# Appendix A. Larmor's theorem and the inference of Stoner parameters

## A.1 Conventions and unknowns

Consider the electrons of a periodic crystal of $N_a$ equivalent atoms, with the Hamiltonian

$$H=H_0+\Delta S_z,\qquad \Delta=g\mu_B B. \tag{A1}$$

The total spin $\mathbf S$ is measured in units of $\hbar$, the static field $B>0$ is uniform and points along $z$, and $g>0$. The operator $H_0$ contains the kinetic energy, the lattice potential and the electron–electron interaction, and it commutes with all three components of $\mathbf S$. Spin–orbit coupling and the coupling of $B$ to the orbital motion are left out. Spin down is the lower Zeeman level, and the spin polarisation per atom is defined as $m=n_\downarrow-n_\uparrow=-2\langle S_z\rangle/N_a$.

With $S^\pm=S_x\pm iS_y$, a weak uniform transverse field adds the term $H'=-u(t)S^+-u^*(t)S^-$, where $u(t)\propto e^{-i\omega t}$ is an energy. The transverse susceptibility at zero wave vector is defined by $\delta\langle S^-\rangle/N_a=\chi(\omega)u(t)$. The Kubo formula for an equilibrium state gives

$$\chi(\omega)=\frac{i}{\hbar N_a}\int_0^\infty dt\,e^{i\zeta t/\hbar}\,\langle[S^-(t),S^+]\rangle,\qquad \zeta=\hbar\omega+i0. \tag{A2}$$

The unknowns belong to a model of strongly Stoner-enhanced Pd with spin–orbit coupling switched off, specified in Section A.4. They are the factor $g$, the density of states $\rho$ at the Fermi level and the Stoner parameter $I$. The inverse problem is to infer them, with their errors, from the positions and weights of poles in the uniform response.

## A.2 The theorem

From $[S_z,S^-]=-S^-$ and $[H_0,S^-]=0$ it follows that

$$[H,S^-]=-\Delta\,S^-. \tag{A3}$$

The Heisenberg equation $i\hbar\,dS^-/dt=[S^-,H]=\Delta S^-$ therefore closes on $S^-$, and its solution is $S^-(t)=e^{-i\Delta t/\hbar}S^-$. Since $[S^-,S^+]=-2S_z$, the expectation value in (A2) equals $N_a m\,e^{-i\Delta t/\hbar}$. The time integral gives

$$\chi(\omega)=\frac{m}{g\mu_BB-\hbar\omega-i0},\qquad \operatorname{Im}\chi=\pi m\,\delta(\hbar\omega-\Delta). \tag{A4}$$

This is Larmor's theorem: the uniform transverse response has one undamped pole, at the bare Zeeman energy. The derivation holds at any temperature and for any interaction that is invariant under spin rotations. Interaction and temperature enter the weight $m$ of the pole and leave its position unchanged.

## A.3 The cancellation in time-dependent spin-density-functional theory

Take a collinear Kohn–Sham equilibrium state with orbitals $\varphi_{i\sigma}$, energies $\varepsilon_{i\sigma}$ and occupations $f_{i\sigma}$. The Hamiltonians of the two spins differ by the local splitting

$$\hat H_\uparrow-\hat H_\downarrow=\Delta_s(\mathbf r)=\Delta+\Delta_{xc}(\mathbf r).$$

Let the exchange-correlation functional be adiabatic and local, and let it depend on the density and on the magnitude of the spin density $\mathbf s(\mathbf r)$. Its derivative with respect to $\mathbf s$ is then parallel to $\mathbf s$, so the spin-dependent potential has the form $-2K(\mathbf r)\,\mathbf s\cdot\hat{\mathbf s}$, where $\hat{\mathbf s}$ is the spin-density operator. In equilibrium $s_z=-m(\mathbf r)/2$, with $m(\mathbf r)=n_\downarrow(\mathbf r)-n_\uparrow(\mathbf r)$, and hence

$$\Delta_{xc}(\mathbf r)=K(\mathbf r)\,m(\mathbf r). \tag{A5}$$

A transverse perturbation changes neither the density nor $|\mathbf s|$ in first order. It leaves $K$ unchanged and adds the potential $-K(\delta s^-\hat s^++\delta s^+\hat s^-)$. Comparison with $H'$ shows that the Kohn–Sham electrons respond to the field $u+K\,\delta s^-$. The function $K$ that fixes the static splitting is thus also the transverse kernel, and the Dyson equation reads

$$\delta s^-(\mathbf r)=\int d^3r'\,\chi_s(\mathbf r,\mathbf r')\,\big[u+K(\mathbf r')\,\delta s^-(\mathbf r')\big], \tag{A6}$$

with the Kohn–Sham response

$$\chi_s(\mathbf r,\mathbf r')=\sum_{ij}(f_{i\downarrow}-f_{j\uparrow})\,\frac{\varphi^*_{i\downarrow}(\mathbf r)\varphi_{j\uparrow}(\mathbf r)\,\varphi^*_{j\uparrow}(\mathbf r')\varphi_{i\downarrow}(\mathbf r')}{\varepsilon_{j\uparrow}-\varepsilon_{i\downarrow}-\zeta}.$$

The matrix element of $\hat H_\uparrow-\hat H_\downarrow-\zeta$ between the spatial orbitals is

$$\langle\varphi_{j\uparrow}|\Delta_s-\zeta|\varphi_{i\downarrow}\rangle=(\varepsilon_{j\uparrow}-\varepsilon_{i\downarrow}-\zeta)\,\langle\varphi_{j\uparrow}|\varphi_{i\downarrow}\rangle .$$

When $\chi_s$ acts on $\Delta_s-\zeta$, this factor cancels each denominator. Completeness of the spin-up orbitals turns the terms with $f_{i\downarrow}$ into $n_\downarrow(\mathbf r)$, and completeness of the spin-down orbitals turns those with $f_{j\uparrow}$ into $n_\uparrow(\mathbf r)$. Therefore

$$\int d^3r'\,\chi_s(\mathbf r,\mathbf r')\,[\Delta_s(\mathbf r')-\zeta]=m(\mathbf r). \tag{A7}$$

Now insert $\delta s^-(\mathbf r)=m(\mathbf r)\,u/(\Delta-\zeta)$ into (A6). By (A5) the bracket becomes $u\,[\Delta_s(\mathbf r')-\zeta]/(\Delta-\zeta)$, and by (A7) the integral returns the inserted function. This function is therefore the solution wherever $1-\chi_sK$ is invertible. Integrating it over the crystal and dividing by $N_a$ reproduces (A4). The kernel cancels the exchange-correlation part of the Kohn–Sham splitting exactly, whatever the spatial form of that part.

## A.4 The model and its forward map

The model has one orbital per atom, so positions become site labels and integrals become sums. Its spin-dependent exchange-correlation energy per atom is $-Im^2/4$, with a constant $I\ge0$. Differentiation with respect to $n_\uparrow$ and $n_\downarrow$ gives the potentials $\pm Im/2$, so that $\Delta_{xc}=Im$ and $K=I$.

The splitting is the same on all sites, and both spins have the same Bloch orbitals. A uniform transverse field connects each orbital with its own spin-flipped partner, at the energy $\Delta_s=\Delta+Im$. The uniform responses per atom are

$$\chi_s=\frac{m}{\Delta_s-\zeta},\qquad \chi=\frac{\chi_s}{1-I\chi_s}=\frac{m}{\Delta_s-Im-\zeta}=\frac{m}{\Delta-\zeta}. \tag{A8}$$

To obtain $m$, take zero temperature and a density of states $\rho$, per atom and per spin, that is constant over the range swept by the Fermi levels of the two spin bands. Let $I\rho<1$. Moving $m/2$ electrons per atom from the up band to the down band raises the band energy of each by $m/(2\rho)$ on average. The energy per atom relative to the unpolarised state is then

$$E(m)=\frac{m^2}{4\rho}-\frac{Im^2}{4}-\frac{\Delta\,m}{2}.$$

Its minimum lies at

$$m=\rho F\Delta,\qquad F=\frac{1}{1-I\rho}, \tag{A9}$$

where $F$ is the Stoner factor. The Kohn–Sham splitting follows as $\Delta_s=\Delta+I\rho F\Delta=F\Delta$. The Larmor pole, the Kohn–Sham pole and the pole weight are thus proportional to the field: $\Delta=aB$, $\Delta_s=bB$ and $m=cB$, with

$$a=g\mu_B,\qquad b=Fa,\qquad c=\rho Fa. \tag{A10}$$

## A.5 The data

The values below are made for this exercise and rounded as data are. They represent the output of two linear-response calculations on the model, and the parameters inferred from them are the model's, not those of real Pd.

The first calculation uses the kernel $K=I$. It supplies the position $E_L$ and the weight $m$ of the pole of $\chi$, together with the position $\Delta_s$ of the pole of $\chi_s$. The second uses the same Kohn–Sham state with a kernel of unknown accuracy. Its pole $E'$ is analysed in Section A.8.

| $B$ (T) | $E_L$ (meV) | $m$ | $\Delta_s$ (meV) | $E'$ (meV) |
|---|---|---|---|---|
| 4.0 | 0.466 | 0.0050 | 4.6 | 0.413 |
| 8.0 | 0.925 | 0.0105 | 8.7 | 0.835 |
| 12.0 | 1.394 | 0.0157 | 13.1 | 1.250 |
| 16.0 | 1.855 | 0.0205 | 17.8 | 1.663 |

The fields are taken as free of error. Every other entry is assumed to carry an independent error of zero mean. The assumed standard deviations, rounding included, are 0.003 meV for $E_L$ and $E'$, 0.0002 for $m$, and 0.2 meV for $\Delta_s$.

Each column has the form $y_k=pB_k+e_k$, with a slope $p$ and errors $e_k$ of standard deviation $\sigma$. Minimising $Q=\sum_k(y_k-pB_k)^2/\sigma^2$ gives an estimate that differs from the true slope by $\sum_kB_ke_k/\sum_kB_k^2$. Because the $e_k$ are independent, the estimate and its standard error are

$$p=\frac{\sum_kB_ky_k}{\sum_kB_k^2},\qquad \sigma_p=\frac{\sigma}{\sqrt{\sum_kB_k^2}}. \tag{A11}$$

With $d$ denoting the slope of $E'$, the fits give:

| Column | Slope | Value and standard error | Minimum of $Q$ |
|---|---|---|---|
| $E_L$ | $a$ | (0.11598 ± 0.00014) meV/T | 2.0 |
| $\Delta_s$ | $b$ | (1.104 ± 0.009) meV/T | 2.3 |
| $m$ | $c$ | (0.001293 ± 0.000009) /T | 3.1 |
| $E'$ | $d$ | (0.10404 ± 0.00014) meV/T | 2.5 |

The four residuals of a column are the projection of its errors onto the three directions orthogonal to the vector $(B_k)$, so each minimum of $Q$ has the expectation value 3. The four minima add up to 9.8, against an expectation of 12. The assumed errors therefore account for the scatter about the straight lines.

## A.6 Inversion

**What the interacting response determines.** By (A4), the function $\chi(\omega)$ is fixed by the position and the weight of its pole. At all frequencies and fields within the model, its information consists of the two slopes $a$ and $c$. The first gives $g=a/\mu_B$. Their ratio gives the static susceptibility $\chi(0)=c/a=\rho F$, which is 11.1 per eV and atom. By (A9) this imposes one condition on two unknowns:

$$\frac1\rho-I=\frac ac. \tag{A12}$$

For any $F\ge1$, the pair $\rho=c/(aF)$, $I=(F-1)\,a/c$ satisfies (A12) and produces the same $\chi(\omega)$. A non-interacting band with a high density of states and a strongly enhanced band with a lower one fit the columns $E_L$ and $m$ equally well. No improvement in the precision of these columns can separate $\rho$ from $I$.

**What the Kohn–Sham pole adds.** The slope $b$ selects one member of this family. Solving (A10) gives

$$g=\frac{a}{\mu_B},\qquad F=\frac ba,\qquad \rho=\frac cb,\qquad I=\frac{b-a}{c}. \tag{A13}$$

The solution is unique for $b\ge a>0$ and $c>0$, and it satisfies the stability condition because $I\rho=1-a/b<1$. The data yield $g=$ 2.0037, $F=$ 9.52, $\rho=$ 1.171 per eV, atom and spin, and $I=$ 0.765 eV.

At 16.0 T the fitted Kohn–Sham splitting is 17.67 meV. The kernel removes $Im=$ 15.81 meV of it and leaves the Larmor energy of 1.86 meV.

## A.7 Propagation of the errors

Write $x_p=\delta p/p$ for the relative deviation of a slope and $r_p=\sigma_p/p$ for its relative standard error. The slopes come from different columns, so their deviations are independent. The fits give $r_a=$ 0.12 %, $r_b=$ 0.83 % and $r_c=$ 0.71 %. All propagation below is taken to first order in the deviations.

Logarithmic differentiation of (A13), with $b/(b-a)=F/(F-1)$, gives

$$\delta\ln g=x_a,\qquad \delta\ln F=x_b-x_a,\qquad \delta\ln\rho=x_c-x_b,\qquad \delta\ln I=\frac{Fx_b-x_a}{F-1}-x_c. \tag{A14}$$

Squaring and averaging removes the cross terms. The relative errors of the parameters are $r_g=r_a$ and

$$r_F^2=r_a^2+r_b^2,\qquad r_\rho^2=r_b^2+r_c^2,\qquad r_I^2=\frac{F^2r_b^2+r_a^2}{(F-1)^2}+r_c^2. \tag{A15}$$

| Parameter | Value and standard error | Relative error (%) |
|---|---|---|
| $g$ | 2.0037 ± 0.0024 | 0.12 |
| $F$ | 9.52 ± 0.08 | 0.84 |
| $\rho$ (1/eV) | 1.171 ± 0.013 | 1.09 |
| $I$ (eV) | 0.765 ± 0.009 | 1.16 |

The inferred $g$ lies within one standard error of the free-electron value 2.0023. The Kohn–Sham column contributes 98 % of the variance of $F$, so reducing the error of $F$ calls for a better $\Delta_s$.

**Correlation.** The deviations $x_b$ and $x_c$ enter $\rho$ and $I$ with opposite signs. From (A14) the covariance is

$$C=\langle\delta\ln\rho\;\delta\ln I\rangle=-\frac{F}{F-1}\,r_b^2-r_c^2, \tag{A16}$$

and the correlation coefficient $C/(r_\rho r_I)$ is -0.9985. The product of the two parameters varies as $\delta(I\rho)=(x_b-x_a)/F$, which gives $I\rho=$ 0.8950 ± 0.0009.

Differentiating $F=1/(1-I\rho)$ expresses the error of the Stoner factor through those of $I$ and $\rho$:

$$\delta\ln F=(F-1)(\delta\ln I+\delta\ln\rho),\qquad r_F^2=(F-1)^2\,(r_I^2+r_\rho^2+2C). \tag{A17}$$

With the covariance (A16), this reduces to (A15). Omitting $C$ would give $r_F=$ 13.6 %, which is 16 times the correct value. The errors of $I$ and $\rho$ must therefore be accompanied by their covariance if $F$ is to be recomputed from them.

**Other ways to close the problem.** Suppose that $\Delta_s$ is unavailable and that either $\rho$ or $I$ is supplied independently. Equation (A12) then gives $F=c/(a\rho)$ or $F=1+Ic/a$, with the respective deviations

$$\delta\ln F=x_c-x_a-\delta\ln\rho,\qquad \delta\ln F=\Big(1-\frac1F\Big)(\delta\ln I+x_c-x_a).$$

No coefficient in either expression exceeds one in magnitude. Using the static response $c/a$ as one of the inputs thus avoids the factor $F-1$ that multiplies independent errors of $I$ and $\rho$ in (A17).

## A.8 Inferring an error of the kernel

Let the second calculation use the kernel $(1+\kappa)I$, with an unknown $\kappa$ that is independent of field and frequency, while its equilibrium splitting remains $\Delta+Im$. For $\kappa\ne0$ this violates (A5). Repeating (A8) with the altered kernel and using $Im=(F-1)\Delta$ gives

$$\chi'=\frac{m}{E'-\zeta},\qquad E'=\Delta-\kappa Im=\Delta\,[1-\kappa(F-1)]. \tag{A18}$$

The pole keeps its weight, remains undamped and is still proportional to $B$. Its relative displacement is the kernel error multiplied by $-(F-1)$. In terms of the slopes, $d=a-\kappa(b-a)$, so that

$$\kappa=\frac{a-d}{b-a},\qquad \delta\kappa=\frac{(1+\kappa)\,\delta a-\delta d-\kappa\,\delta b}{b-a}. \tag{A19}$$

The three deviations are independent, and hence

$$\sigma_\kappa^2=\frac{(1+\kappa)^2\sigma_a^2+\sigma_d^2+\kappa^2\sigma_b^2}{(b-a)^2}. \tag{A20}$$

The data give $\kappa=$ (1.208 ± 0.023) %, which differs from zero by 53 standard errors. The error $\sigma_\kappa$ is smaller than the relative error $r_I$ of the kernel itself by a factor of 51. The reason is visible in (A19): the weight slope $c$ drops out, and the deviation of $b$ is multiplied by $\kappa$.

The second calculation cannot reveal its own inconsistency while $g$ is unknown. Applying (A13) to the slopes $d$, $b$ and $c$ gives the parameters

$$g'=\frac{d}{\mu_B},\qquad F'=\frac bd,\qquad \rho'=\rho,\qquad I'=\frac{b-d}{c}=(1+\kappa)I.$$

They define a model that obeys (A5) and has the same three slopes. Its values $g'=$ 1.797 and $F'=$ 10.61 are respectively 10.3 % below and 11.5 % above those of the first calculation. A sharp pole that moves linearly with the field is therefore insufficient to establish that a kernel is consistent. The position of the pole has to be compared with the $g\mu_BB$ of the Hamiltonian.

If the Hamiltonian is known to contain the free-electron factor $g_e$, this comparison can be made for the first calculation too. Replacing $a$ by the error-free $g_e\mu_B$, and $d$ by $a$, in (A19) and (A20) gives a kernel error of (-0.008 ± 0.014) %, compatible with zero.

Equation (A18) also sets the accuracy required of a kernel. To keep the relative displacement of the pole below $r_a$, it must satisfy $|\kappa|<r_a/(F-1)$, which is 0.014 % here. At $\kappa=1/(F-1)$, or 11.7 %, the pole reaches zero frequency and the static response $m/E'$ diverges, although the equilibrium state is still the minimum of $E(m)$.

The Kohn–Sham pole $\Delta_s=F\Delta$ climbs steeply as $I\rho$ approaches one, yet the consistent kernel holds the Larmor pole at $\Delta$, while the pole $E'$ of the altered kernel stays close to $\Delta$ at weak enhancement and falls away at strong enhancement. The figure shows the three energies against $I\rho$ on a logarithmic energy scale, with $B=$ 16.0 T, $g=$ 2.0037 and $\kappa=$ 1.208 % held fixed. At the inferred $I\rho=$ 0.8950, marked by the vertical line, this small kernel error already puts $E'$ below the Larmor energy by 10.3 %.

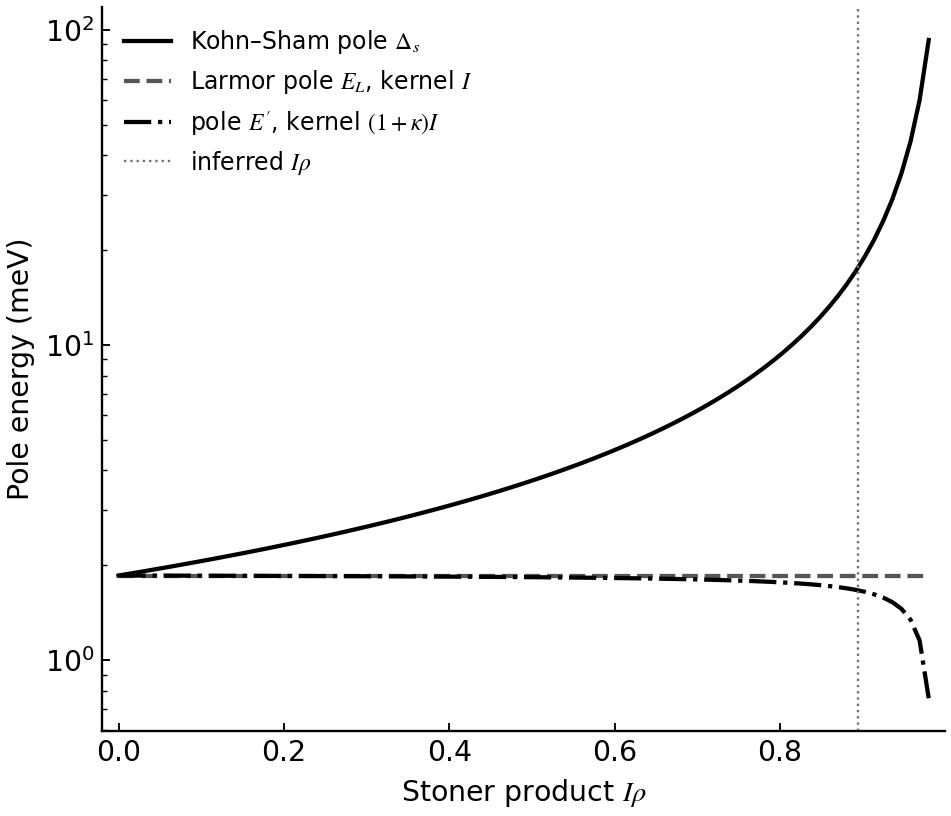

## A.9 Range of validity

Equation (A4) holds in linear response about an equilibrium state, for a spin-rotation-invariant $H_0$ and a uniform Zeeman term. Its Kohn–Sham derivation uses a collinear state, complete sets of orbitals, and one adiabatic local functional for both the splitting and the kernel. The relation $I=(\Delta_s-\Delta)/m$ requires in addition the one-orbital model, and it holds at each field for any shape of the band. The linear laws (A10) and the inferred $\rho$ and $F$ further require zero temperature, a constant density of states and $I\rho<1$. The quoted uncertainties rest on independent errors of the assumed sizes, propagated to first order.